\section*{Thermal conductivity limited by quasiparticle collisions}

\subsection*{Statement}

Take an isotropic, unpolarized spin-$1/2$ Fermi liquid with density $n=k_F^3/3\pi^2$, effective mass $m$, $v_F=\hbar k_F/m$, $E_F=\hbar^2k_F^2/2m$, density of states $N=mk_F/\pi^2\hbar^2$ and heat capacity per volume $c_v=\pi^2Nk_B^2T/3$. The premises are the linearized Boltzmann equation, momentum-conserving binary collisions, zero particle current and leading order in $k_BT/E_F$.

Let $\theta$ be the angle between the incoming momenta, $\phi$ that between the incoming and outgoing planes, and $z=\cos(\theta/2)$. Brackets denote the mean over $0\le z\le1$, $0\le\phi\le\pi$. Let $A$ be $N^2$ times the squared collision matrix element, summed over partner and final spins, each final pair counted once. With $g_0=\langle A\rangle$ and $g_1=\langle A\sin^2(\theta/2)\rangle$ define
\begin{equation}
\frac1{\tau_0}=\frac{\pi g_0}{8}\frac{(k_BT)^2}{\hbar E_F},\qquad
\lambda=\frac{\langle A(1+2\cos\theta)\rangle}{\langle A\rangle}=3-\frac{4g_1}{g_0}.
\end{equation}
For $-1\le\lambda<3$, with $a_j=(j+1)(2j+3)$,
\begin{equation}\label{main}
\kappa=\frac13c_vv_F^2\tau_\kappa,\qquad
\tau_\kappa=\frac{6\tau_0H(\lambda)}{\pi^2(3-\lambda)},\qquad
H=\frac{3-\lambda}{4}\sum_{j=0}^\infty\frac{4j+5}{a_j(a_j-\lambda)}.
\end{equation}
Dimensional analysis makes $\kappa$ equal to $k_Bk_FE_F/\hbar$ times a function of $k_BT/E_F$ and $A$. Since $c_v\tau_0\propto1/T$, $k_B$ cancels and the thermal resistivity is
\begin{equation}\label{B}
\frac1\kappa=BT,\qquad B=\frac{3\pi^3}{8}\frac{\hbar}{k_FE_F^2}\frac{g_1}{H}.
\end{equation}

\subsection*{Limits and crossovers}

\paragraph{Collision angle.} $H$ decreases with $\lambda$, so $5/12<H\le H(-1)=0.5611$. For nearly parallel and nearly head-on collisions, respectively,
\begin{equation}
H=\frac5{12}+\frac{3-\lambda}{20}+\dots,\qquad
H=H(-1)-0.027\,(\lambda+1)+\dots
\end{equation}
The term $j=0$, which carries the pole at $\lambda=3$, supplies at least 74\% of $\tau_\kappa$, so there is no crossover in $\lambda$.

\paragraph{Screening.} Take Born amplitudes of the static potential $e^2/[\epsilon(q^2+q_s^2)]$, in SI units with permittivity $\epsilon$ and $q_s^2=Ne^2/\epsilon$, and let $k_BT\ll\hbar v_Fq_s$. With $s=q_s/2k_F$,
\begin{equation}\label{slim}
\frac{g_1}{H}=
\begin{cases}
\dfrac{\pi s}{2}\left[1-\left(\dfrac73-\dfrac{2\pi^2}{9}\right)s+O(s^2)\right],&s\ll1,\\[2ex]
\dfrac{2}{3H(1/3)}\left[1-\dfrac{0.778}{s^2}+O(s^{-4})\right],&s\gg1.
\end{cases}
\end{equation}
The leading terms cross at $s_\times=4/[3\pi H(1/3)]=0.813$. Because $s\propto(m/\epsilon)^{1/2}n^{-1/6}$, $B$ scales as $m^{5/2}\epsilon^{-1/2}n^{-11/6}$ for small $s$ and as $m^2n^{-5/3}$ for large $s$.

A broad bend joins the linear rise of $g_1/H$ to its plateau, as the figure shows by comparing the full result for the screened potential, a function of $s$ alone, with the two leading terms of Eq.~\eqref{slim}. Both terms lie above the full curve, by a factor 1.7 at $s_\times$. The model semimetal treated below, with $s=0.134$, lies close to the small-$s$ line.

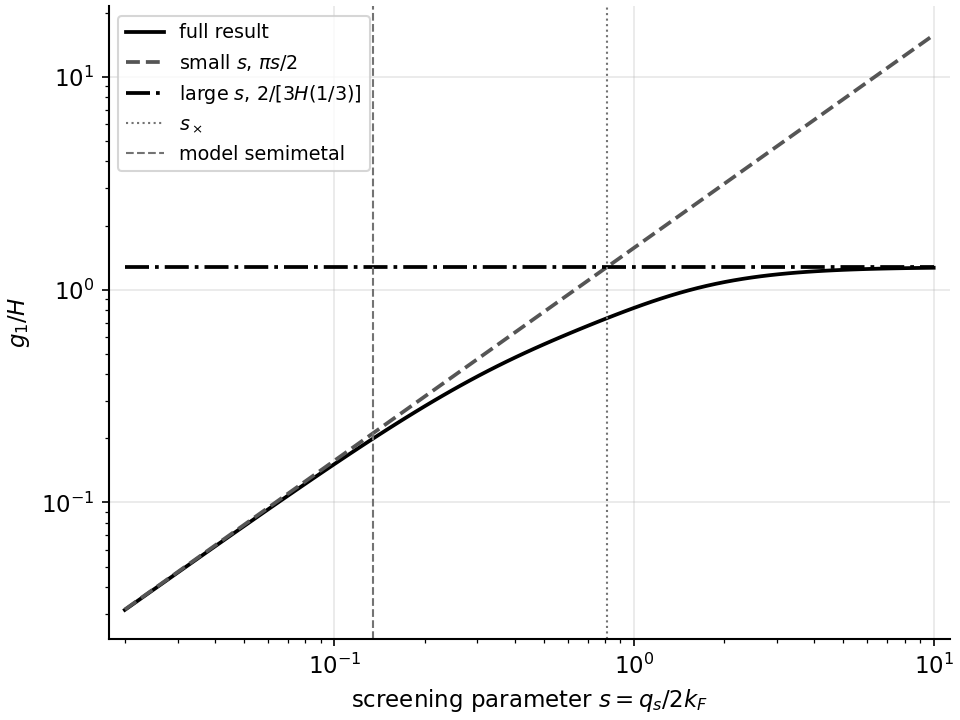

\paragraph{Temperature.} Add isotropic elastic scattering with a constant time $\tau_i$, and put $C=3m/(\pi^2nk_B^2\tau_i)$. The leading resistivities cross at $T_\times=\sqrt{C/B}$, and within the degenerate range
\begin{equation}\label{Tlim}
\frac1\kappa=
\begin{cases}
C/T+\tfrac{12}{5}HBT+O(T^3),&T\ll T_\times,\\
BT+rC/T+O(T^{-3}),&T\gg T_\times,
\end{cases}
\end{equation}
where $r\ge1$ is given below. The coefficient of $T$ thus differs between the regimes by the factor $12H/5>1$.

\subsection*{Proof}

\paragraph{Integral equation.} Measure the energy from the chemical potential as $x\,k_BT$ and write the change of occupation as
\begin{equation}
\delta f=-\tau_0\frac{\mathbf v\cdot\nabla T}{T}\frac{Q(x)}{4\cosh(x/2)}.
\end{equation}
At pair momentum $2\hbar k_Fz$, the energy delta function averaged over one outgoing direction is $1/(8E_Fz)$, and the partner's direction has weight $2z\,dz$. The golden rule therefore gives the prefactor $(2\pi/\hbar)(k_BT/2)^2g_0/4E_F=1/\tau_0$. Integrating the Fermi factors yields
\begin{equation}\label{ie}
LQ\equiv\frac{\pi^2+x^2}{2}Q(x)-\lambda\int_{-\infty}^{\infty}\frac{(x-x')\,Q(x')}{2\sinh[(x-x')/2]}\,dx'=X(x),
\end{equation}
with $X=x/\cosh(x/2)$. For odd $Q$ the other three quasiparticles enter through the sum of their direction cosines relative to the first, which momentum conservation makes $1+2\cos\theta$. With $(X,Q)=\int XQ\,dx$, the heat current gives $\tau_\kappa/\tau_0=(X,Q)/(X,X)$, where $(X,X)=4\pi^2/3$.

\paragraph{Solution.} Setting $\int Q\exp(ixy/\pi)\,dx=4iF(y)$ turns Eq.~\eqref{ie} into
\begin{equation}
-F''+F-2\lambda\,\mathrm{sech}^2y\;F=\mathrm{sech}\,y\,\tanh y.
\end{equation}
The functions $F_l=\mathrm{sech}\,y\;P_l'(\tanh y)$, with Legendre polynomials $P_l$, obey $-F_l''+F_l=l(l+1)\,\mathrm{sech}^2y\;F_l$. They are orthogonal with weight $\mathrm{sech}^2y$ and have squared norm $2l(l+1)/(2l+1)$. Their overlap with the source is $2$ for even $l$ and zero for odd $l$. Hence $F=\sum c_lF_l$ over $l=2,4,\dots$, and Parseval's theorem gives
\begin{equation}
c_l=\frac{2l+1}{l(l+1)[l(l+1)-2\lambda]},\qquad
\frac{\tau_\kappa}{\tau_0}=\frac6{\pi^2}\sum_lc_l.
\end{equation}
Putting $l=2j+2$ proves Eq.~\eqref{main}.

\paragraph{Behavior of $H$.} Termwise differentiation gives
\begin{equation}
H'=-\frac14\sum_{j=1}^\infty\frac{(4j+5)(a_j-3)}{a_j(a_j-\lambda)^2}<0,
\end{equation}
which telescopes to $-1/20$ at $\lambda=3$, where the term $j=0$ leaves $H=5/12$. Partial fractions give, with the digamma function $\psi$ and $\eta=\sqrt{1+8\lambda}/4$,
\begin{equation}
H=\frac{3-\lambda}{4\lambda}\left[\psi(1)+\psi(\tfrac32)-\psi(\tfrac54-\eta)-\psi(\tfrac54+\eta)\right],
\end{equation}
so that $H(1)=1/2$ and $H'(1)=\pi^2/18-7/12$.

\paragraph{Screened potential.} The direct and exchange wave-vector transfers, divided by $2k_F$, are $u_1=\sin(\theta/2)\sin(\phi/2)$ and $u_2=\sin(\theta/2)\cos(\phi/2)$. The point $(u_1,u_2,z)$ is uniformly distributed over an octant of the unit sphere. With $d_k=s^2/(u_k^2+s^2)$ the spin sum is $A=d_1^2+d_2^2-d_1d_2$. Using $d_1d_2(u_1^2+u_2^2+2s^2)=s^2(d_1+d_2)$, $t=\arctan(1/s)$ and $b=\sqrt{1+2s^2}$, integration gives
\begin{equation}
\begin{aligned}
Y&\equiv\langle d_1d_2\rangle=\frac{2s^2}{b}\arctan\frac1b,\qquad
g_0=st+\frac{s^2}{1+s^2}-Y,\\
g_1&=\frac s2(1-3s^2)\,t+\frac{s^2(1-s^2)}{2(1+s^2)}+2s^2Y.
\end{aligned}
\end{equation}
These expand as
\begin{equation}
\begin{aligned}
s\ll1:&\quad g_1=\frac{\pi s}{4}(1-3s^2+\dots),&\lambda&=1-2s+\dots,\\
s\gg1:&\quad g_1=\frac23\left(1-\frac4{5s^2}+\dots\right),&\lambda&=\frac13+\frac{16}{45s^2}+\dots
\end{aligned}
\end{equation}
Expanding $H$ about $1$ and $1/3$ gives Eq.~\eqref{slim}, whose large-$s$ coefficient is $4/5+16H'(1/3)/[45H(1/3)]$.

\paragraph{Elastic scattering.} It replaces $L$ by $L+\gamma$, with $\gamma=\tau_0/\tau_i\propto T^{-2}$. The transform of $X$ is proportional to $F_2$, whence $(X,LX)=8\pi^4(3-\lambda)/15$. Expanding $(L+\gamma)^{-1}$ for large $\gamma$ gives $\tau_0/\tau_\kappa=\gamma+2\pi^2(3-\lambda)/5+O(1/\gamma)$. For small $\gamma$, $\tau_0/\tau_\kappa$ rises by $r\gamma+O(\gamma^2)$, where
\begin{equation}
r=\frac{(X,X)(Q,Q)}{(X,Q)^2}
\end{equation}
and $Q$ solves Eq.~\eqref{ie}. The Cauchy--Schwarz inequality gives $r\ge1$, completing Eq.~\eqref{Tlim}.

\subsection*{Numbers for a model semimetal}

Take one spherical carrier pocket with the assumed values $n=10^{19}\,\mathrm{cm^{-3}}$, $m=0.1\,m_e$, $\epsilon=50\,\epsilon_0$ and $\tau_i=100$~ps. The results belong to this model, not to antimony or any other real crystal.

Here $E_F=169$~meV and $s=0.134$, below $s_\times$, which is reached at $n=2.0 \times 10^{14}\,\mathrm{cm^{-3}}$. Then $\lambda=0.795$, $H=0.507$, and Eq.~\eqref{B} gives $B=0.498$~mm/W; the small-$s$ form of Eq.~\eqref{slim} gives $0.518$~mm/W. A tenfold density lowers $B$ by a factor $66.4$, against the limiting $10^{11/6}=68.1$.

Elastic scattering gives $C=0.145\,\mathrm{m\,K^2/W}$ and $T_\times=17.1$~K, where $k_BT/E_F=0.0087$ and $k_BT/\hbar v_Fq_s=0.016$. For $T\ll T_\times$ the coefficient of $T$ becomes $12HB/5=0.607$~mm/W.